Pairing equilibrium of hydrogen on the dimers of Si(001)-(2×1)

Result and notation

I want the fractions of empty, singly occupied and doubly occupied dimers at a given hydrogen coverage. I call them f0, f1 and f2. The coverage θ is the number of adsorbed atoms divided by the number of sites, with two sites per dimer and 0 < θ < 1. The pairing energy D ≥ 0 is the energy released when two atoms that sit alone on separate dimers are brought onto one dimer, leaving the other empty. With k the Boltzmann constant and T the temperature, I write

w = exp(D/kT),  b = √[1 + 4θ(1−θ)(w−1)].

The result I derive is

f1 = 4θ(1−θ)/(1+b),  f2 = θ − f1/2,  f0 = 1 − θ − f1/2.

I then show that f2 varies locally as θ to the power 1 + 1/b. For w ≫ 1 this power passes from 2 to near 1 around a coverage of order exp(−D/kT).

Premises

(a) The surface has N dimers, with N large. Each dimer has two equivalent sites, and each site holds at most one hydrogen atom.

(b) An atom alone on a dimer has energy ε. Two atoms on the same dimer have energy 2ε − D. Atoms on different dimers do not interact.

(c) The internal partition functions of the dimer states, apart from the factors in (b), cancel when two singly occupied dimers turn into one empty and one doubly occupied dimer. D does not depend on temperature.

(d) Atoms move between dimers fast enough that the layer is in equilibrium at its current coverage.

Step 1: counting at fixed coverage

Let N0, N1 and N2 be the numbers of empty, singly and doubly occupied dimers. Counting dimers and counting atoms gives

N0 + N1 + N2 = N,  N1 + 2N2 = 2Nθ.

Dividing by N, I get f0 + f1 + f2 = 1 and f1 + 2f2 = 2θ. One of the three fractions is therefore free. I take it to be f2:

f1 = 2(θ − f2),  f0 = 1 − 2θ + f2.

The dimers can be assigned to the three classes in N!/(N0! N1! N2!) ways. Each singly occupied dimer has two arrangements, since its atom can sit on either site. This gives a further factor 2^N1.

The energy is 2Nθε − N2 D. Its first term is the same for all arrangements at fixed coverage, so it drops out of their relative weights. What remains is

Ω(N0, N1, N2) = [N!/(N0! N1! N2!)] 2^N1 w^N2.

Step 2: the most probable distribution

For large counts I use Stirling's formula, ln n! ≈ n ln n − n. To leading order in N, ln Ω = NΦ with

Φ = −f0 ln f0 − f1 ln f1 − f2 ln f2 + f1 ln 2 + f2 ln w.

I vary f2 at fixed θ. The constraints give df0/df2 = 1 and df1/df2 = −2. The constants from differentiating the three terms f ln f are −1, +2 and −1, which cancel. Hence

dΦ/df2 = −ln f0 + 2 ln f1 − ln f2 − 2 ln 2 + ln w = ln[w f1²/(4 f0 f2)].

Differentiating once more,

d²Φ/df2² = −(1/f0 + 4/f1 + 1/f2) < 0.

So Φ is strictly concave. At the lower end of the allowed range of f2, either f2 or f0 goes to zero while f1 stays positive, and the first derivative goes to +∞. At the upper end f1 goes to zero while f0 and f2 stay positive, and the derivative goes to −∞. There is thus one interior maximum. The weight exp(NΦ) has a relative width of order 1/√N about it, so the fractions become sharp as N → ∞.

Setting the first derivative to zero gives the pairing equilibrium:

f1²/(f0 f2) = 4/w = 4 exp(−D/kT).

This is the law of mass action for the exchange

single + single ⇌ empty + pair.

The 4 comes from the two arrangements of each of the two singly occupied dimers.

Step 3: a check without Stirling's formula

I can obtain the same ratio on a finite closed surface. Moving two atoms from separate dimers onto one changes the counts to N0 + 1, N1 − 2 and N2 + 1. From the factorials and powers in Ω,

N1(N1−1) Ω(N0, N1, N2) = (4/w)(N0+1)(N2+1) Ω(N0+1, N1−2, N2+1).

I sum both sides over all distributions with the same numbers of dimers and atoms. On the left, terms with N1 < 2 vanish. On the right, the shifted sum runs over the distributions with N0 ≥ 1 and N2 ≥ 1, and the missing ones would contribute zero to the average of N0N2. Dividing by the sum of all weights,

⟨N1(N1−1)⟩ = (4/w)⟨N0N2⟩.

This identity holds for any N ≥ 2. As N → ∞ the fractions are sharp, the averages of products become products of averages, and the relation of Step 2 returns.

Step 4: solving for the singly occupied fraction

I insert f2 = θ − f1/2 and f0 = 1 − θ − f1/2 into w f1² = 4 f0 f2:

w f1² = 4(1 − θ − f1/2)(θ − f1/2)
= 4θ(1−θ) − 2f1 + f1².

The linear term is −2f1 because the two coverages θ and 1−θ add to one. Collecting terms,

(w−1) f1² + 2f1 − 4θ(1−θ) = 0.

For w > 1 the product of the two roots is negative, so one root is positive. It is

f1 = (b−1)/(w−1).

The definition of b gives b² − 1 = 4θ(1−θ)(w−1). Multiplying numerator and denominator by b+1 then yields

f1 = 4θ(1−θ)/(1+b).

At w = 1 the quadratic equation becomes linear and gives f1 = 2θ(1−θ). The last formula gives the same, since b = 1 there. It therefore covers all D ≥ 0.

For the other two fractions I substitute back and factor:

f2 = θ(b − 1 + 2θ)/(b+1),
f0 = (1−θ)(b + 1 − 2θ)/(b+1).

Because b ≥ 1 and 0 < θ < 1, both are positive. The solution is therefore admissible.

Step 5: symmetry and bounds

The product θ(1−θ) does not change when θ is replaced by 1−θ, so b and f1 do not change either. The same replacement exchanges f0 and f2. Pairing of atoms at low coverage thus has its counterpart in pairing of vacant sites at high coverage.

At fixed w, b is largest at θ = 1/2, where b = √w. Since f1 = (b−1)/(w−1) for w > 1, f1 is also largest there:

f1(θ = 1/2) = 1/(1+√w) = 1/[1 + exp(D/2kT)].

The quantity b has a direct statistical meaning too. Let n be the number of atoms on a randomly chosen dimer. Its mean is 2θ and its mean square is f1 + 4f2 = 4θ − f1. Its variance is

4θ − f1 − 4θ² = 4θ(1−θ) − f1 = b f1,

where the last step uses 4θ(1−θ) = (1+b)f1. So b is the variance of the dimer occupation divided by the singly occupied fraction.

Step 6: the local power of the paired fraction

I differentiate b² = 1 + 4θ(1−θ)(w−1) at fixed temperature:

db/dθ = 2(1−2θ)(w−1)/b.

For w > 1, f2 = θ − (b−1)/[2(w−1)]. Therefore

df2/dθ = 1 − (1−2θ)/b = (b − 1 + 2θ)/b.

The numerator is the same factor that appears in f2. Multiplying by θ/f2 cancels it:

∂ ln f2/∂ ln θ = 1 + 1/b.

At w = 1, f2 = θ² and b = 1, so the relation holds there as well.

For θ → 0 at fixed w, b → 1 and the power is 2. The expansion b = 1 + 2(w−1)θ + … gives

f2 = wθ² + ….

The factor θ² is the chance that two independently placed atoms fill both sites of a dimer, and w is the Boltzmann enhancement of that pair.

For w → ∞ at fixed θ, b → ∞ and f2 → θ. The power then tends to 1. At finite w it does not fall below 1 + 1/√w, because b does not exceed √w. A linear regime therefore needs w ≫ 1, and within it 4θ(1−θ)(w−1) ≫ 1.

Step 7: where the change takes place

To resolve the low-coverage change I keep x = wθ fixed and let w → ∞. Then θ → 0 and b → s, with

s = √(1+4x),  f2/θ → (s−1)/(s+1).

The ratio f2/θ is the fraction of adsorbed atoms that belong to pairs, since 2f2 atoms per dimer are paired out of 2θ. It tends to x for x → 0 and to 1 for x → ∞. The change is therefore governed by wθ, and its coverage scale is 1/w = exp(−D/kT).

I can attach two definite coverages to this change. The first is where half the atoms are paired, f2 = θ/2. Then f1 = θ, and the quadratic equation of Step 4, divided by θ, becomes

(w−1)θ + 2 − 4(1−θ) = 0,

so that

θ_half = 2/(w+3).

Measured in units of 1/w this is 2w/(w+3). It equals 1/2 at w = 1 and rises towards 2 as w → ∞, which confirms the order of magnitude exp(−D/kT).

The second is where the local power is 3/2, halfway between 2 and 1. This requires b = 2, or 4θ(1−θ)(w−1) = 3. For w ≥ 4 the solution on the low-coverage side is

θ_3/2 = [1 − √(1 − 3/(w−1))]/2.

As w → ∞, wθ_3/2 → 3/4. The two markers have different prefactors and the same exponential scale.

Step 8: consequence for desorption from pairs

I now add a kinetic premise: H2 leaves from doubly occupied dimers, both atoms of a pair leave together, and there is no readsorption. Each pair desorbs with the rate constant r = ν exp(−E/kT), where ν and E are independent of coverage and temperature. One event removes two atoms, and there are two sites per dimer. Hence

−dθ/dt = r f2.

By Step 6 the apparent reaction order at fixed temperature is

∂ ln(−dθ/dt)/∂ ln θ = 1 + 1/b.

It passes from second order towards first order as pairing sets in.

The temperature dependence at fixed θ has a second part, because f2 changes with w. I differentiate the quadratic equation of Step 4 with respect to w:

f1² + 2[1 + (w−1)f1] ∂f1/∂w = 0.

The square bracket equals b, so ∂f1/∂w = −f1²/(2b). With f2 = θ − f1/2 and w f1² = 4f0f2,

w ∂f2/∂w = w f1²/(4b) = f0f2/b,

and therefore ∂ ln f2/∂ ln w = f0/b. Since ln w = D/kT, the apparent activation energy at fixed coverage is

E_app = −∂ ln(r f2)/∂(1/kT) = E − D f0/b.

For θ → 0 this is E − D, the barrier measured from two separated atoms. For w → ∞ at fixed θ and T, the correction vanishes because D = kT ln w grows more slowly than b. The barrier is then E, measured from the pair.

Numerical illustration: a model hydrogen layer on Si(001)-(2×1)

I apply the premises to a model layer with an assumed pairing energy D = 0.25 eV and an assumed desorption temperature T = 800 K. The numbers below belong to this model.

The thermal energy is kT = 0.0689 eV. The pairing factor and the coverage scale are

w = exp(D/kT) = 37.6,  1/w = 0.0266.

Half the atoms are paired at θ_half = 0.0493. The local power is 3/2 at θ_3/2 = 0.0209.

The plot below shows f2 against θ at D = 0.25 eV and T = 800 K, together with the low-coverage limit wθ² and the line f2 = θ, on which all atoms are paired. The two limits cross at θ = 1/w. Around this coverage f2 bends away from the quadratic limit and its slope on the logarithmic axes falls from near 2 towards 1.

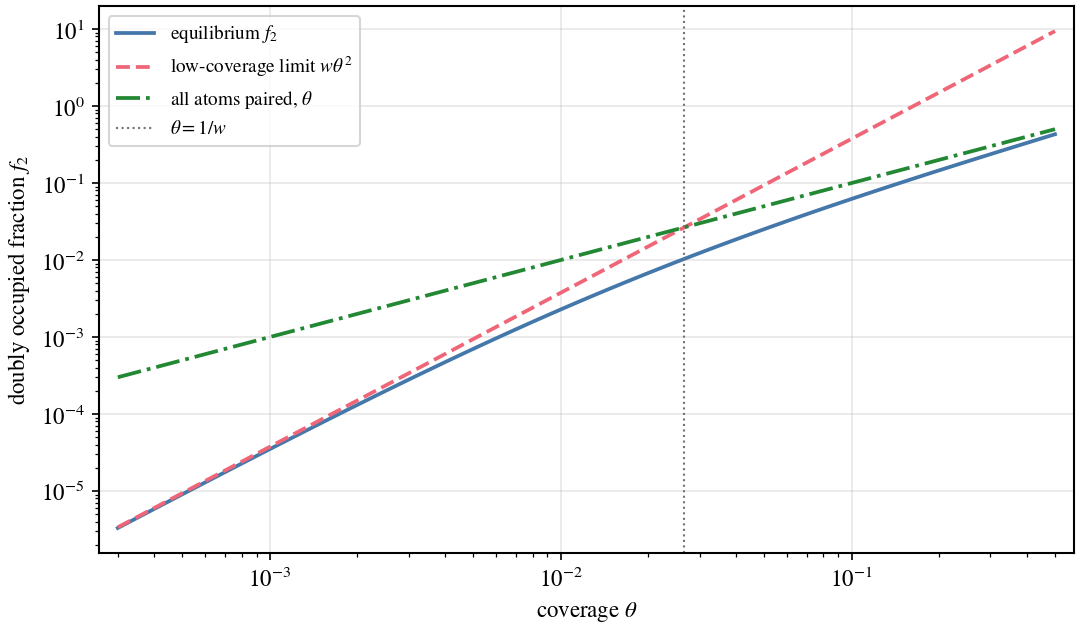

I work out the coverage θ = 0.1 in full. First,

b = √[1 + 4θ(1−θ)(w−1)] = 3.76.

The three fractions follow:

f1 = 4θ(1−θ)/(1+b) = 0.0756,
f2 = θ − f1/2 = 0.0622,
f0 = 1 − θ − f1/2 = 0.862.

Without pairing energy, f2 would be θ² = 0.0100. The pairing energy thus multiplies the paired fraction by 6.22 at this coverage. The fraction of atoms in pairs is f2/θ = 0.622.

The same formulas at four coverages give:

θ = 0.001: f1 = 0.00193, f2 = 3.51 × 10⁻⁵, local power = 1.93
θ = 0.01: f1 = 0.0154, f2 = 0.00228, local power = 1.64
θ = 0.1: f1 = 0.0756, f2 = 0.0622, local power = 1.27
θ = 0.5: f1 = 0.140, f2 = 0.430, local power = 1.16

The half-pairing coverage lies between the second and third entries. With the kinetic premise of Step 8, the local power is also the apparent desorption order. At θ = 0.1 the apparent activation energy lies below E by D f0/b = 0.0573 eV, compared with D = 0.25 eV in the limit of zero coverage.